\section*{Phase volume under slow driving}

\textbf{Student.} In thermodynamics a slow, reversible change without heat leaves the entropy constant. In mechanics I have a Hamiltonian with a moving parameter, and its energy changes. Which mechanical quantity stays constant, and what has it to do with entropy?

\textbf{Lecturer.} It is the phase volume enclosed by the energy surface. Take a classical system with $f$ degrees of freedom, phase point $z=(q,p)$ and Hamiltonian $H(z,\lambda)$, where $\lambda$ is an external parameter such as the position of a piston. Let $dz$ be $d^fq\,d^fp$ divided by $h^f$, with $h$ Planck's constant, and by a constant symmetry factor. With $\Theta$ the unit step, the enclosed volume and the density of states are
\begin{equation}
\Omega(E,\lambda)=\int\Theta(E-H)\,dz,\qquad
\omega=\partial_E\Omega=\int\delta(E-H)\,dz .
\label{eq:omega}
\end{equation}
The microcanonical average of a function $A$, and the mean generalized force $X$, are
\begin{equation}
\langle A\rangle=\frac{1}{\omega}\int A\,\delta(E-H)\,dz,\qquad
X(E,\lambda)=\langle\partial_\lambda H\rangle .
\label{eq:avg}
\end{equation}
I claim that under slow driving
\begin{equation}
dE=X\,d\lambda,\qquad X=-\frac{\partial_\lambda\Omega}{\omega},\qquad d\Omega=0 ,
\label{eq:claim}
\end{equation}
and that $S=k\ln\Omega$, with $k$ Boltzmann's constant, obeys $T\,dS=dE-X\,d\lambda$.

\textbf{Student.} For any Hamiltonian? And slow compared with what?

\textbf{Lecturer.} There are three premises. The first is regularity: $H$ is smooth, each region $H\le E$ is bounded, and above the ground energy $\Omega$ is smooth and rises from zero to infinity with $\omega>0$.

The second is ergodicity: at each fixed $\lambda$ and for almost every $E$, any part of the energy surface that the motion maps into itself has microcanonical probability zero or one.

The third is slow driving. The system is isolated apart from the prescribed change
\begin{equation}
\lambda(t)=\lambda_0+\Delta\lambda\,\frac{t}{t_*},\qquad 0\le t\le t_* ,
\label{eq:drive}
\end{equation}
and we take $t_*\to\infty$ at fixed $\Delta\lambda$. We orient $\lambda$ so that $\Delta\lambda>0$.

\textbf{Student.} But $\Omega$ belongs to a whole surface, and my system is one point. What does it mean for a point to conserve a volume?

\textbf{Lecturer.} Give each point the volume enclosed by the surface on which it lies,
\begin{equation}
J(z,\lambda)=\Omega\bigl(H(z,\lambda),\lambda\bigr).
\label{eq:J}
\end{equation}
Draw the initial point from a probability density. Conservation means that the probability of $J$ changing by more than any given amount tends to zero as $t_*\to\infty$.

\section*{First route: averaging along a trajectory}

\textbf{Lecturer.} Begin with the energy of one trajectory. Our Poisson bracket is $\{A,B\}=\sum_i(\partial_{q_i}A\,\partial_{p_i}B-\partial_{p_i}A\,\partial_{q_i}B)$. Hamilton's equations give, at any driving speed,
\begin{equation}
\frac{dH}{dt}=\{H,H\}+\dot\lambda\,\partial_\lambda H=\dot\lambda\,\partial_\lambda H .
\label{eq:power}
\end{equation}
Next differentiate the first integral in \eqref{eq:omega} at fixed $E$:
\begin{equation}
\partial_\lambda\Omega=-\int\partial_\lambda H\,\delta(E-H)\,dz=-\omega X .
\label{eq:geom}
\end{equation}

\textbf{Student.} You have differentiated a step function. Can you get that sign from the geometry?

\textbf{Lecturer.} Raise $\lambda$ by $d\lambda$. Where $\partial_\lambda H$ is positive, a point of the old surface now has too much energy, so the surface moves inward. Its displacement along the outward normal is $-\partial_\lambda H\,d\lambda/|\nabla H|$. Raising $E$ instead displaces it by $dE/|\nabla H|$. Integrating the two displacements over the surface gives $\partial_\lambda\Omega\,d\lambda$ and $\omega\,dE$. The ratio $\partial_\lambda\Omega/\omega$ is therefore minus the average of $\partial_\lambda H$ with surface weight $1/|\nabla H|$, which is the weight in \eqref{eq:avg}.

Now apply the chain rule to \eqref{eq:J} and insert \eqref{eq:power} and \eqref{eq:geom}:
\begin{equation}
\frac{dJ}{dt}=\dot\lambda\,g,\qquad
g(z,\lambda)=\omega\,\bigl(\partial_\lambda H-X\bigr),
\label{eq:g}
\end{equation}
with $\omega$ and $X$ evaluated at $E=H(z,\lambda)$. By the definition of $X$, $\langle g\rangle=0$ on every energy surface.

\textbf{Student.} A small $\dot\lambda$ proves nothing, because it acts for a time proportional to $1/\dot\lambda$. Nor may you replace $g$ by its average. Ergodicity concerns infinite times at fixed $\lambda$, and your $\lambda$ keeps moving.

\textbf{Lecturer.} We separate the two time scales. Cut the process into $n$ windows of length $\tau=t_*/n$, and let window $j$ begin at the point $z_j$ with parameter $\lambda_j$. Write $z_\lambda(t)$ for the trajectory that starts at $z$ with the parameter frozen, and define
\begin{equation}
\bar g_\tau(z,\lambda)=\frac{1}{\tau}\int_0^\tau g\bigl(z_\lambda(t),\lambda\bigr)\,dt .
\label{eq:gbar}
\end{equation}
Assume that the driven trajectories stay in a band $D_\lambda$, defined by $E_a\le H\le E_b$, with fixed limits above the ground energy. By regularity, $g$ and the phase velocity have bounded derivatives there.

Within a window, $\lambda$ departs from $\lambda_j$ by at most $\Delta\lambda/n$. Gr\"onwall's inequality then bounds the distance between the driven and the frozen trajectory by $1/n$ times a constant that depends on $\tau$ but not on $n$. The two values of $g$ differ by a bound of the same form. Since $\dot\lambda\tau=\Delta\lambda/n$, integrating \eqref{eq:g} over all windows gives
\begin{equation}
\Delta J=\frac{\Delta\lambda}{n}\sum_{j=0}^{n-1}\bar g_\tau(z_j,\lambda_j)+r_n,
\qquad |r_n|\le\frac{C(\tau)}{n}.
\label{eq:windows}
\end{equation}

\textbf{Student.} Birkhoff's ergodic theorem says that $\bar g_\tau\to\langle g\rangle=0$ for almost every starting point. What stops the driving from steering the $z_j$ onto the points where the convergence is poor?

\textbf{Lecturer.} Assume that the initial density is bounded by some $\rho_{\max}$. By Liouville's theorem the density is constant along trajectories, so the same bound holds at the start of every window. Probability cannot pile up on a small set. With $\mathcal M$ the mean over initial points,
\begin{equation}
\mathcal M|\Delta J|\le\rho_{\max}\frac{\Delta\lambda}{n}\sum_{j=0}^{n-1}a_\tau(\lambda_j)+\frac{C(\tau)}{n},
\qquad
a_\tau(\lambda)=\int_{D_\lambda}|\bar g_\tau|\,dz .
\label{eq:bound}
\end{equation}

\textbf{Student.} Gr\"onwall's inequality lets $C(\tau)$ grow exponentially with $\tau$, and you need long windows.

\textbf{Lecturer.} That fixes the order of the limits. First let $t_*\to\infty$ at fixed $\tau$, so that $n\to\infty$. The last term vanishes however large $C(\tau)$ is, and the sum becomes an integral. If $t_*$ is not a multiple of $\tau$, the leftover piece of a window adds a term of order $\tau/t_*$, which vanishes too. Hence
\begin{equation}
\limsup_{t_*\to\infty}\mathcal M|\Delta J|\le
\rho_{\max}\int_{\lambda_0}^{\lambda_0+\Delta\lambda}a_\tau(\lambda)\,d\lambda .
\label{eq:limsup}
\end{equation}
The left side does not contain $\tau$, so we may now let $\tau\to\infty$ on the right. The function $\bar g_\tau$ is bounded and tends to zero almost everywhere, and by dominated convergence the integral tends to zero.

Thus $\mathcal M|\Delta J|\to0$, and Markov's inequality turns this into the statement about probabilities. The argument applies equally to any intermediate value of $\lambda$. In the limit the energy therefore follows a curve of constant $\Omega$, on which $\omega\,dE+\partial_\lambda\Omega\,d\lambda=0$. With \eqref{eq:geom} this is $dE=X\,d\lambda$, and all of \eqref{eq:claim} is proved.

\section*{Second route: transport of an ensemble}

\textbf{Student.} Everything there rests on the cancellation in \eqref{eq:g}, which you arranged by means of \eqref{eq:geom}. Can you reach the result without that identity and without time averages?

\textbf{Lecturer.} Yes, by following a density instead of a trajectory. The conservation law will come first and the force afterwards. The layer between $E$ and $E+dE$ has volume $\omega\,dE=d\Omega$, so we can label the surfaces by $\Omega$ and write, for functions $A$ and $G$,
\begin{equation}
\int A(z)\,G(J)\,dz=\int_0^\infty\langle A\rangle\,G(\Omega)\,d\Omega .
\label{eq:slice}
\end{equation}
Choose the initial density
\begin{equation}
\rho(z,0)=G\bigl(J(z,\lambda_0)\bigr),\qquad G(\Omega)=b\,e^{-b\Omega},
\label{eq:initial}
\end{equation}
where $b>0$ is arbitrary. It is normalized by \eqref{eq:slice}, and it marks each initial surface with its own value of $\rho$. In the scaled time $s=t/t_*$, Liouville's equation reads
\begin{equation}
\frac{1}{t_*}\,\partial_s\rho+\{\rho,H\}=0 .
\label{eq:liouville}
\end{equation}
The premise of this route is that a smooth slow limit exists. For each $s$ there is to be a density $\rho_\infty(z,s)$, continuously differentiable in $z$, with $\int|\rho-\rho_\infty|\,dz\to0$ as $t_*\to\infty$.

\textbf{Student.} You want to drop the first term of \eqref{eq:liouville}. But $\rho$ may oscillate rapidly, and then $\partial_s\rho$ could be as large as $t_*$.

\textbf{Lecturer.} Multiply the equation by a smooth test function that vanishes outside a bounded region of $z$ and $s$, and integrate by parts. All derivatives now act on the test function, which does not depend on $t_*$. Since $\rho$ is normalized, the first term is bounded by a constant over $t_*$. The second converges by our premise. The test function is arbitrary, so
\begin{equation}
\{\rho_\infty,H\}=0 .
\label{eq:stationary}
\end{equation}
The limit is thus a constant of the frozen motion. If it varied over an energy surface, the part where it exceeds a suitable value would be an invariant set with probability strictly between zero and one. Ergodicity excludes that, and therefore
\begin{equation}
\rho_\infty(z,s)=F\bigl(J(z,\lambda),s\bigr)
\label{eq:F}
\end{equation}
for some function $F(\Omega,s)$, continuously differentiable in $\Omega$.

\textbf{Student.} Any function of the energy satisfies \eqref{eq:stationary}. What determines $F$, now that the time derivative is gone?

\textbf{Lecturer.} Incompressibility does. The flow preserves volume and carries the value of $\rho$ with each point, even when $H$ depends on time. So the region where $\rho>c$ keeps its volume, for every level $c$. For $0<c<b$, equation \eqref{eq:initial} gives that volume as $b^{-1}\ln(b/c)$, and for $c\ge b$ it is zero. It is continuous in $c$, so convergence in the mean passes it on to $\rho_\infty$. By \eqref{eq:slice}, phase volume is length along the $\Omega$ axis, and hence
\begin{equation}
\text{length of }\{\Omega:F(\Omega,s)>c\}=\frac{1}{b}\ln\frac{b}{c},\qquad 0<c<b .
\label{eq:length}
\end{equation}

\textbf{Student.} That tells me how much room each value takes, but not where it sits. You could shuffle the layers and give $F$ a bump.

\textbf{Lecturer.} Suppose that the slope of $F$ vanished at a point where $F=c>0$. The values within $\eta$ of $c$ would then occupy a length whose ratio to $\eta$ diverges as $\eta\to0$. But the derivative of the right side of \eqref{eq:length} has magnitude $1/(bc)$, so that ratio stays bounded. The slope therefore cannot vanish where $F$ is positive. If it were positive somewhere, it would stay positive at all larger $\Omega$, and $F$ could not be normalized.

So $F$ decreases, and the set in \eqref{eq:length} is the interval from zero to the point $\Omega_c$ where $F=c$. Then $\Omega_c=b^{-1}\ln(b/c)$, which we solve for $c$:
\begin{equation}
F(\Omega,s)=b\,e^{-b\Omega}=G(\Omega)\qquad\text{for all }s .
\label{eq:fixed}
\end{equation}

\textbf{Student.} An unchanged distribution still allows its members to trade places.

\textbf{Lecturer.} Each member carries its initial value of $\rho$. Let $J_0$ and $J_s$ be the initial and the current value of $J$ on the trajectory from $z_0$. The density at its current position is $G(J_0)$, and the map from $z_0$ to that position has unit Jacobian. Therefore
\begin{equation}
\int\bigl|G(J_0)-G(J_s)\bigr|\,dz_0=\int|\rho-\rho_\infty|\,dz\;\longrightarrow\;0 .
\label{eq:members}
\end{equation}
Because $G$ is continuous and strictly decreasing, $J_s\to J_0$ in probability. That is $d\Omega=0$.

\textbf{Student.} You still owe me the force, and you may not use \eqref{eq:geom}.

\textbf{Lecturer.} Take the mean energy $U=\int\rho H\,dz$. When we differentiate it and use \eqref{eq:liouville}, the term from the change of $\rho$ is proportional to $\int H\{\rho,H\}\,dz$. Integration by parts turns this into $\int\rho\{H,H\}\,dz=0$, which leaves
\begin{equation}
U(\lambda)-U(\lambda_0)=\int_{\lambda_0}^{\lambda}d\lambda'\int\rho\,\partial_{\lambda'}H\,dz .
\label{eq:balance}
\end{equation}
Let $\mathcal E(\Omega,\lambda)$ be the energy of the surface that encloses the volume $\Omega$. Assume that the ensemble means of $H$ and $\partial_\lambda H$ converge, uniformly in $\lambda$, to their values for $\rho_\infty$. Assume also that $\mathcal E$, $\partial_\lambda\mathcal E$ and $X$ are bounded by a polynomial in $\Omega$. By \eqref{eq:slice} and \eqref{eq:fixed}, the two means become $\int G\,\mathcal E\,d\Omega$ and $\int G\,X\,d\Omega$. Differentiating the limit of \eqref{eq:balance} with respect to $\lambda$ gives
\begin{equation}
\int_0^\infty e^{-b\Omega}\,\bigl(\partial_\lambda\mathcal E-X\bigr)\,d\Omega=0 .
\label{eq:laplace}
\end{equation}
This holds for every $b>0$, so the bracket vanishes by the uniqueness of the Laplace transform. At constant $\Omega$ we thus have $dE=X\,d\lambda$. Finally, $\Omega(\mathcal E,\lambda)$ is constant along such a curve, and its derivative with respect to $\lambda$ is $\omega X+\partial_\lambda\Omega=0$. We have recovered all of \eqref{eq:claim}, with the identity \eqref{eq:geom} as the last step.

\section*{The first law}

\textbf{Student.} So far this is mechanics. Where are temperature and heat?

\textbf{Lecturer.} Define
\begin{equation}
S=k\ln\Omega,\qquad \frac{1}{T}=\partial_E S=\frac{k\,\omega}{\Omega}.
\label{eq:ST}
\end{equation}
For arbitrary, independent changes $dE$ and $d\lambda$, the middle relation of \eqref{eq:claim} gives $d\Omega=\omega\,(dE-X\,d\lambda)$. Multiply by $kT/\Omega=1/\omega$:
\begin{equation}
T\,dS=dE-X\,d\lambda=dE-\langle\partial_\lambda H\rangle\,d\lambda .
\label{eq:first}
\end{equation}
This is an exact identity between neighbouring microcanonical states, for any number of degrees of freedom. The dynamics supplies its meaning. We proved that $X\,d\lambda$ is the energy delivered by slowly moving the parameter, so it is the work $\delta W$ done on the system. Heat is defined as the remainder, $\delta Q=dE-\delta W$. Then \eqref{eq:first} says $dE=\delta Q+\delta W$ with $\delta Q=T\,dS$, and slow driving in isolation has $\delta Q=0$ and constant $S$.

\textbf{Student.} Any increasing function $\Phi(\Omega)$ is conserved too, and it satisfies \eqref{eq:first} with the temperature $1/(\omega\Phi')$. Why the logarithm?

\textbf{Lecturer.} We require the temperature to measure kinetic energy. For any momentum $p_i$, integration by parts over the bounded region gives
\begin{equation}
\langle p_i\,\partial_{p_i}H\rangle
=-\frac{1}{\omega}\int p_i\,\partial_{p_i}\Theta(E-H)\,dz
=\frac{\Omega}{\omega}=kT .
\label{eq:equi}
\end{equation}
For a Cartesian momentum of a particle of mass $m$ this is $\langle p_i^2/m\rangle=kT$. Your temperature agrees with this one if and only if $\Phi'=k/\Omega$. That fixes $\Phi=k\ln\Omega$ up to an additive constant.

\textbf{Student.} And if I prefer $k\ln\omega$, which counts the states on the surface itself?

\textbf{Lecturer.} Differentiating \eqref{eq:geom} with respect to $E$ gives $\partial_\lambda\omega=-\partial_E(\omega X)$. Along a slow process, where $dE=X\,d\lambda$, it follows that
\begin{equation}
d\ln\omega=\frac{X\,\partial_E\omega-\partial_E(\omega X)}{\omega}\,d\lambda=-\partial_E X\,d\lambda .
\label{eq:surface}
\end{equation}
Wherever the mean force depends on the energy, your entropy changes although no heat flows.

\section*{Slow expansion of nitrogen}

\textbf{Student.} Show me the adiabat of a gas coming out of this, say $\mathrm{N_2}$ with its rotations active.

\textbf{Lecturer.} Our assumed model is $N$ classical rigid linear rotors, each with mass $m$ and moment of inertia $I$, without vibration. The parameter is the volume $V$, and the pressure is $P=-X$. The walls and the intermolecular forces are steep smooth potentials, and we assume that collisions make the motion ergodic, exchanging energy between translation and rotation. After the slow limit we pass to hard walls and a vanishing range of interaction, so that $\Omega$ is computed from
\begin{equation}
H=\sum_{i=1}^{N}\left(\frac{\mathbf p_i^2}{2m}+\frac{p_{\theta_i}^2}{2I}+\frac{p_{\phi_i}^2}{2I\sin^2\theta_i}\right).
\label{eq:rotors}
\end{equation}
Here $\theta_i$ and $\phi_i$ are the polar angles of a molecular axis, and the centres of mass lie within $V$.

At fixed coordinates, $H\le E$ is an ellipsoid in $f$ momenta, five for each molecule. Each molecule contributes three semi-axes $\sqrt{2mE}$, one $\sqrt{2IE}$ and one $\sqrt{2IE}\,\sin\theta_i$. The volume is their product times that of the unit ball, $\pi^{f/2}/\Gamma(f/2+1)$. Each centre of mass then integrates to $V$, and each factor $\sin\theta_i$ to $4\pi$. The symmetry factor is $N!\,2^N$, for identical molecules with two identical ends. Altogether,
\begin{equation}
\Omega=\frac{(4\pi V)^N(2m)^{3N/2}(2I)^N(\pi E)^{f/2}}{N!\,2^N h^{f}\,\Gamma(f/2+1)} .
\label{eq:gas}
\end{equation}
Since $\Omega\propto V^NE^{5N/2}$, equations \eqref{eq:ST} and \eqref{eq:claim} give
\begin{equation}
E=\frac52NkT,\qquad P=\frac{\partial_V\Omega}{\omega}=\frac25\,\frac{E}{V}=\frac{NkT}{V}.
\label{eq:state}
\end{equation}
Constant $\Omega$ means constant $VE^{5/2}$, and so
\begin{equation}
T\,V^{2/5}=\text{const},\qquad P\,V^{7/5}=\text{const}.
\label{eq:adiabat}
\end{equation}

\textbf{Student.} The piston is pushed by the translational motion. How does rotation get into the exponent?

\textbf{Lecturer.} By \eqref{eq:equi}, each of the five quadratic terms of a molecule has mean $kT/2$, so translation holds $3E/5$ on average. The momentum flux on a wall is two thirds of the translational energy density, which again gives $P=\frac25\,E/V$. Translation does the work, and collisions restore its share from the rotations. Then $dE=-P\,dV$ becomes $dE/E=-(2/5)\,dV/V$, which integrates to \eqref{eq:adiabat}.

Start at $T_1$ = 300 K and expand by the factor $r=V_2/V_1$ = 2. The model gas ends at $T_2=T_1r^{-2/5}$ = 227 K, with its pressure multiplied by $r^{-7/5}$ = 0.379. With $R$ the gas constant, the work it does per mole is $\frac52R(T_1-T_2)$ = 1.51 kJ/mol. Neither $m$ nor $I$ enters these results.

Meanwhile $\partial_EX=-\frac25\,\frac{1}{V}$, so by \eqref{eq:surface} your $k\ln\omega$ rises by $\frac25k\ln r$, or 0.277 in units of $k$. That is the change for the whole gas, whatever $N$ is. Per molecule it vanishes as $N\to\infty$, while $k\ln\Omega$ is constant at every $N$.

\section*{What each route assumes}

\textbf{Student.} Both routes used Liouville's theorem and ergodicity. Where do their premises differ?

\textbf{Lecturer.} They share classical Hamiltonian motion and our three premises, but they put them to different uses.

The first route assumes a bounded initial density and trajectories that stay in a fixed energy band. It needs regularity and ergodicity within that band and nowhere else. The initial ensemble may be a thin layer, provided that its thickness stays finite as $t_*\to\infty$. Ergodicity enters through Birkhoff's theorem, as the equality of time and surface averages, and Liouville's theorem supplies the bound $\rho_{\max}$. The convergence of the energy, in probability, to a curve of constant $\Omega$ is a conclusion of this route, and the identity \eqref{eq:geom} is an ingredient.

The second route uses ensembles spread over all energies, so it needs regularity and ergodicity over that whole range. It assumes that the density has a smooth slow limit, for every $b$. To obtain the force it also assumes the convergence of the two means and the polynomial bounds. Ergodicity enters as the absence of constants of motion other than functions of $H$, and Liouville's theorem supplies the conserved quantity itself. Here the convergence of the density is a premise, and \eqref{eq:geom} is a conclusion.

\textbf{Student.} But \eqref{eq:geom} also follows from geometry alone, and with it \eqref{eq:first}. Could $S$ stay constant without slowness or without ergodicity?

\textbf{Lecturer.} The identity \eqref{eq:first} needs regularity and no more. The other two premises make $X\,d\lambda$ the work actually done, and our gas shows that neither can simply be dropped.

Drop slowness first, and withdraw the piston faster than any molecule can follow. No work is done and $E$ is unchanged, so \eqref{eq:gas} gives $\Delta S/(Nk)=\ln r$, which is 0.693 for our expansion.

Now keep the expansion slow, but let the collisions mix the translational motion without exchanging energy with the rotations. The rotational energy is then a second constant of motion, and the full system is not ergodic. Translation by itself still satisfies our premises, with an enclosed volume proportional to $V^NE_{\rm tr}^{3N/2}$, so $E_{\rm tr}V^{2/3}$ is constant. Starting from the shares $3/5$ and $2/5$, we find
\begin{equation}
\frac{E_2}{E_1}=\frac35\,r^{-2/3}+\frac25 .
\label{eq:decoupled}
\end{equation}
Inserting this in \eqref{eq:gas} gives the change of $k\ln\Omega$ for the full system:
\begin{equation}
\frac{\Delta S}{Nk}=\ln r+\frac52\ln\frac{E_2}{E_1}
=\frac52\ln\left(\frac35\,r^{-4/15}+\frac25\,r^{2/5}\right).
\label{eq:excess}
\end{equation}
The last bracket is a weighted arithmetic mean of two numbers whose geometric mean, with the same weights, is one. It therefore exceeds one for every $r\ne1$, and $\Delta S>0$ although the driving is slow.

For our expansion $\Delta S/(Nk)$ = 0.0655. The work done per mole is $\frac32RT_1(1-r^{-2/3})$ = 1.38 kJ/mol, less than the 1.51 kJ/mol of the ergodic gas. The difference stays in the gas, whose final energy surface encloses a larger phase volume than its initial one.

The plot below shows $\Delta S/(Nk)$ against the expansion ratio $r$, on a logarithmic axis, with our $r$ = 2 marked. Slow ergodic driving keeps the entropy change at zero, while sudden expansion gives the straight line $\ln r$. Slow expansion with decoupled rotations, equation \eqref{eq:excess}, lies between the two: it leaves zero with zero slope and then rises ever more steeply.

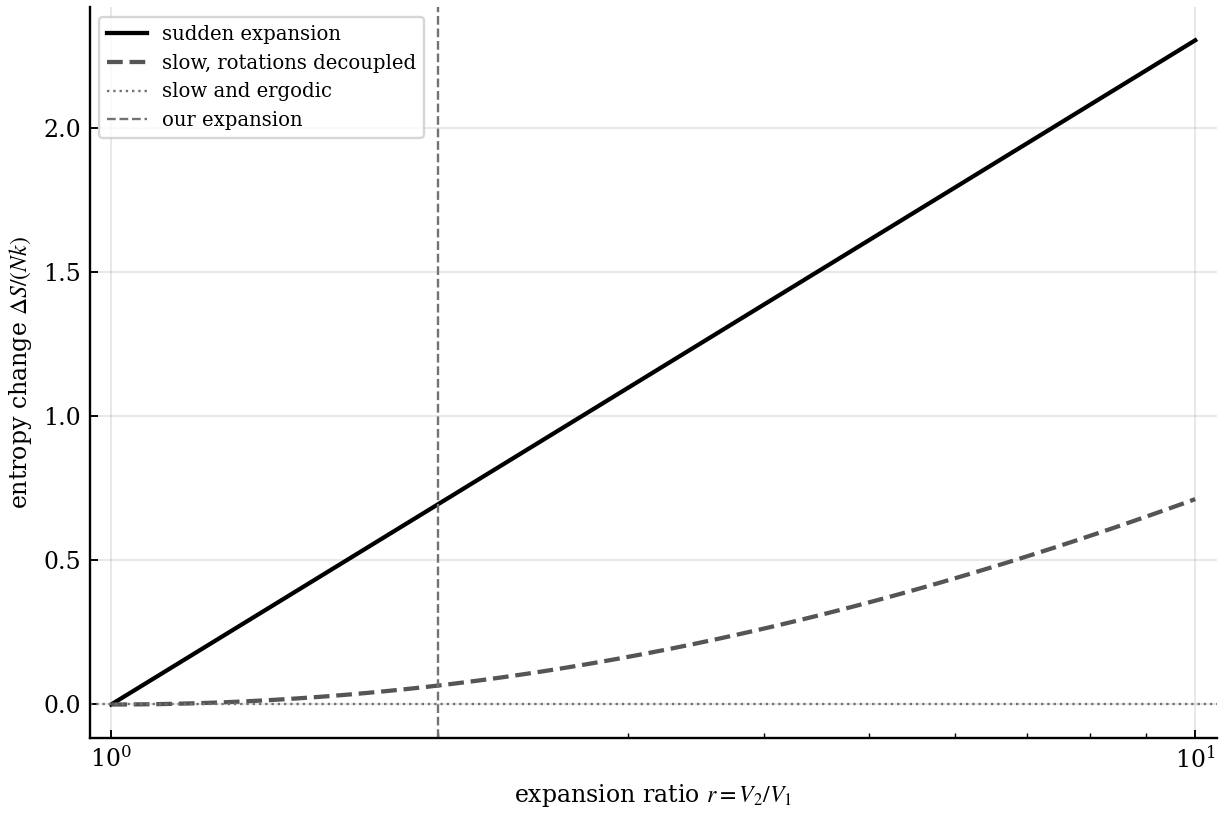

